MARGIN COMMENTS ON THE TRANSIENT PLANE SOURCE
Mean temperature rise of a disk heater, from short to long times

Conventions. A disk of radius a, without thickness or heat capacity, lies in the plane z = 0 between two half-spaces of the same material. From t = 0 it releases the constant power P, spread uniformly over the area πa². P is the total for both faces. The material has conductivity k, heat capacity per volume C and diffusivity α = k/C, all constant. Contact is perfect everywhere in the plane, and the starting temperature is uniform. ΔT(t) is the temperature rise averaged over the disk. The comments build up the result

  ΔT = P D(τ) / (π^(3/2) a k), with τ = √(αt)/a.

COMMENT 1. Why no factor 2 appears for the two faces

Problem. Write ΔT as an integral over the time s that has passed since each portion of heat was released.

Solution. With perfect contact and a disk of no thickness, the two half-spaces form one unbounded body with a source in the plane z = 0. The full power P therefore enters together with the full-space kernel. Unit heat released at a point raises the temperature at distance d, after a time s, by

  exp(−d²/(4αs)) / (C (4παs)^(3/2)).

For two points of the plane z = 0 at distance ρ this is the product of 1/(C√(4παs)) and G = exp(−ρ²/(4αs))/(4παs). Summing over the source density P/(πa²) and averaging over the disk gives

  ΔT(t) = P/(πa²C) ∫₀ᵗ M(s)/√(4παs) ds,
  M(s) = (1/(πa²)) ∬ G dA dA′, both areas running over the disk.

Since G integrates to 1 over the whole plane, M is the share of the heat that, a time s after its release, still lies inside the cylinder r < a. Hence M → 1 for s → 0.

COMMENT 2. The share M in closed form

Problem. Find M as a function of σ = √(αs)/a.

Solution. The two-dimensional Fourier transform of the disk (1 inside, 0 outside) is 2πa J₁(qa)/q, and that of G is exp(−αsq²). Parseval's theorem with u = qa gives

  M = 2 ∫₀^∞ J₁(u)² exp(−σ²u²) du/u.

Differentiate with respect to σ² and use Weber's integral

  ∫₀^∞ u J₁(u)² exp(−σ²u²) du = e^(−x) I₁(x)/(2σ²), x = 1/(2σ²).

In terms of x this reads dM/dx = e^(−x) I₁(x)/x. The right side is the derivative of −e^(−x)[I₀(x) + I₁(x)]. Because M = 0 at x = 0 (σ → ∞), the constant of integration is 1:

  M = 1 − e^(−x)[I₀(x) + I₁(x)].

Now insert Iₙ(x) = (1/π)∫₀^π exp(x cos θ) cos nθ dθ and put θ = 2φ:

  M(σ) = 1 − (4/π) ∫₀^(π/2) cos²φ exp(−sin²φ/σ²) dφ.

COMMENT 3. Where π^(3/2) comes from

Problem. Turn the time integral into the prefactor P/(π^(3/2) a k) and a function D(τ).

Solution. From s = a²σ²/α follow ds = 2a²σ dσ/α and √(4παs) = 2√π aσ. The factor σ cancels, and αC = k, so that

  ΔT = P/(π^(3/2) a k) ∫₀^τ M(σ) dσ.

The integral is D(τ), which means D′ = M. The σ-integration can be done under the φ-integral, since for b ≥ 0

  ∫₀^τ exp(−b²/σ²) dσ = τ exp(−b²/τ²) − √π b erfc(b/τ).

With b = sin φ this leaves a single integral:

  D(τ) = τ − (4/π) ∫₀^(π/2) cos²φ [τ exp(−sin²φ/τ²) − √π sin φ erfc(sin φ/τ)] dφ.

COMMENT 4. The two limits, each with its first correction

Problem. Expand D for τ → 0 and for τ → ∞.

Solution. Short times: put sin φ = τy. To leading order the φ-integral becomes

  τ² ∫₀^∞ [exp(−y²) − √π y erfc y] dy = τ²(√π/2 − √π/4) = τ²√π/4,

and therefore D ≈ τ − τ²/√π. The leading term gives

  ΔT → P√t / (π^(3/2) a² e), with the effusivity e = √(kC).

In this limit k and C enter through their product alone.

Long times: the bracket tends to τ − √π sin φ + sin²φ/τ. The integrals of cos²φ, cos²φ sin φ and cos²φ sin²φ from 0 to π/2 are π/4, 1/3 and π/16. The terms in τ cancel, which leaves

  D ≈ 4/(3√π) − 1/(4τ), and ΔT → 4P/(3π² a k).

Here C has dropped out.

COMMENT 5. Which conductivity a uniaxial sample shows

Problem. Let the symmetry axis be normal to the disk, with conductivity k_z along it and k_r in the plane. Find what replaces k and τ.

Solution. The kernel is still a product of Gaussians. Spreading in the plane, and with it M, is governed by α_r = k_r/C. The factor for the normal direction is 1/√(4πα_z s) with α_z = k_z/C. The substitution σ = √(α_r s)/a now produces C√(α_r α_z) = √(k_r k_z) where k stood before:

  ΔT = P D(τ) / (π^(3/2) a √(k_r k_z)), τ = √(α_r t)/a.

At short times k_r cancels, and the effusivity is √(C k_z). At long times the rise depends on √(k_r k_z).

COMMENT 6. What two readings can separate

Problem. An isotropic sample with unknown k and C is read at t₁ and t₂ = 4t₁. The first reading is correct, and the second has a small relative error ε. Find the relative errors of α, k and e to first order in ε.

Solution. The ratio of the readings, D(2τ₁)/D(τ₁), contains neither P nor the prefactor, so it fixes τ₁. Define the logarithmic slope

  g(τ) = d ln D/d ln τ = τM(τ)/D(τ),

and write g₁ = g(τ₁), g₂ = g(2τ₁). The error ε shifts ln τ₁ by δ = ε/(g₂ − g₁). From α = a²τ₁²/t₁, from k = P D(τ₁)/(π^(3/2) a ΔT₁) and from e = k/√α follow

  δα/α = 2δ, δk/k = g₁δ, δe/e = (g₁ − 1)δ.

For small τ₁, Comment 4 gives g ≈ 1 − τ/√π, hence δ ≈ −ε√π/τ₁. The errors of α and k then grow as 1/τ₁, while that of e tends to ε. A short window thus fixes the effusivity and leaves k and C poorly separated.

COMMENT 7. Sintered AlN in a short window

Problem. A model body stands for sintered AlN. It is taken as isotropic, with assumed values k = 170 W/(m K) and C = 2.4 × 10⁶ J/(m³ K). A disk with a = 6 mm and P = 10 W is read at t₁ = 10 ms and t₂ = 40 ms. Find the two rises, the error made by using the short-time law at t₂, and the effect of a second reading that is 0.1 % too high.

Solution. The diffusivity is α = 70.8 mm²/s, which gives

  τ₁ = 0.140, D(τ₁) = 0.129, ΔT₁ = 0.227 K,
  τ₂ = 0.281, D(τ₂) = 0.237, ΔT₂ = 0.417 K.

The short-time law replaces D by τ. Applied to the reading at t₂, it yields an effusivity that is too large by the factor τ₂/D(τ₂), that is by 18.6 %.

With the full D(τ), the slopes are g₁ = 0.915 and g₂ = 0.818. To first order, the error of 0.1 % in the second reading makes

  α too low by 2.07 %,
  k too low by 0.946 %,
  e too high by 0.0882 %.

The window therefore determines the model's effusivity to better than the error of the reading, while the error of k is 9.46 times that of the reading.

The error of k falls as the window is moved to longer times, while that of e, at first close to the error of the reading, rises and overtakes it. Both are plotted to first order as multiples of the error of the second reading, against t₁, with t₂ = 4t₁, a = 6 mm and the assumed k and C held fixed. The curves cross where g₁ = 1/2.

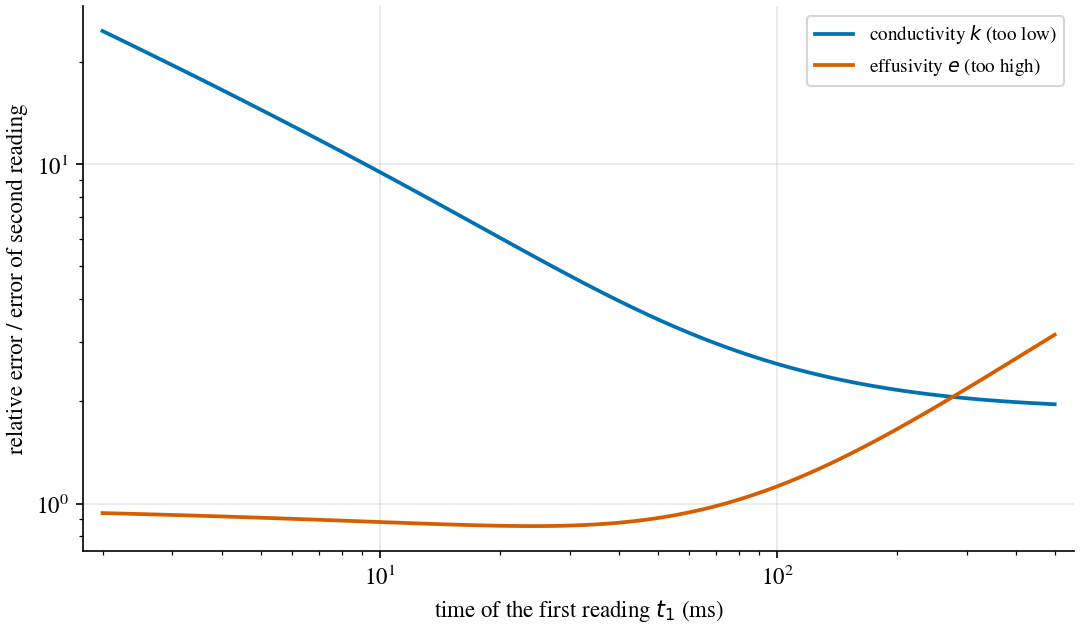

What counts is τ, so a smaller disk has the effect of a longer window. For a = 1 mm at the same two times, τ runs from 0.842 to 1.68, and the error of k falls to 2.01 times that of the reading.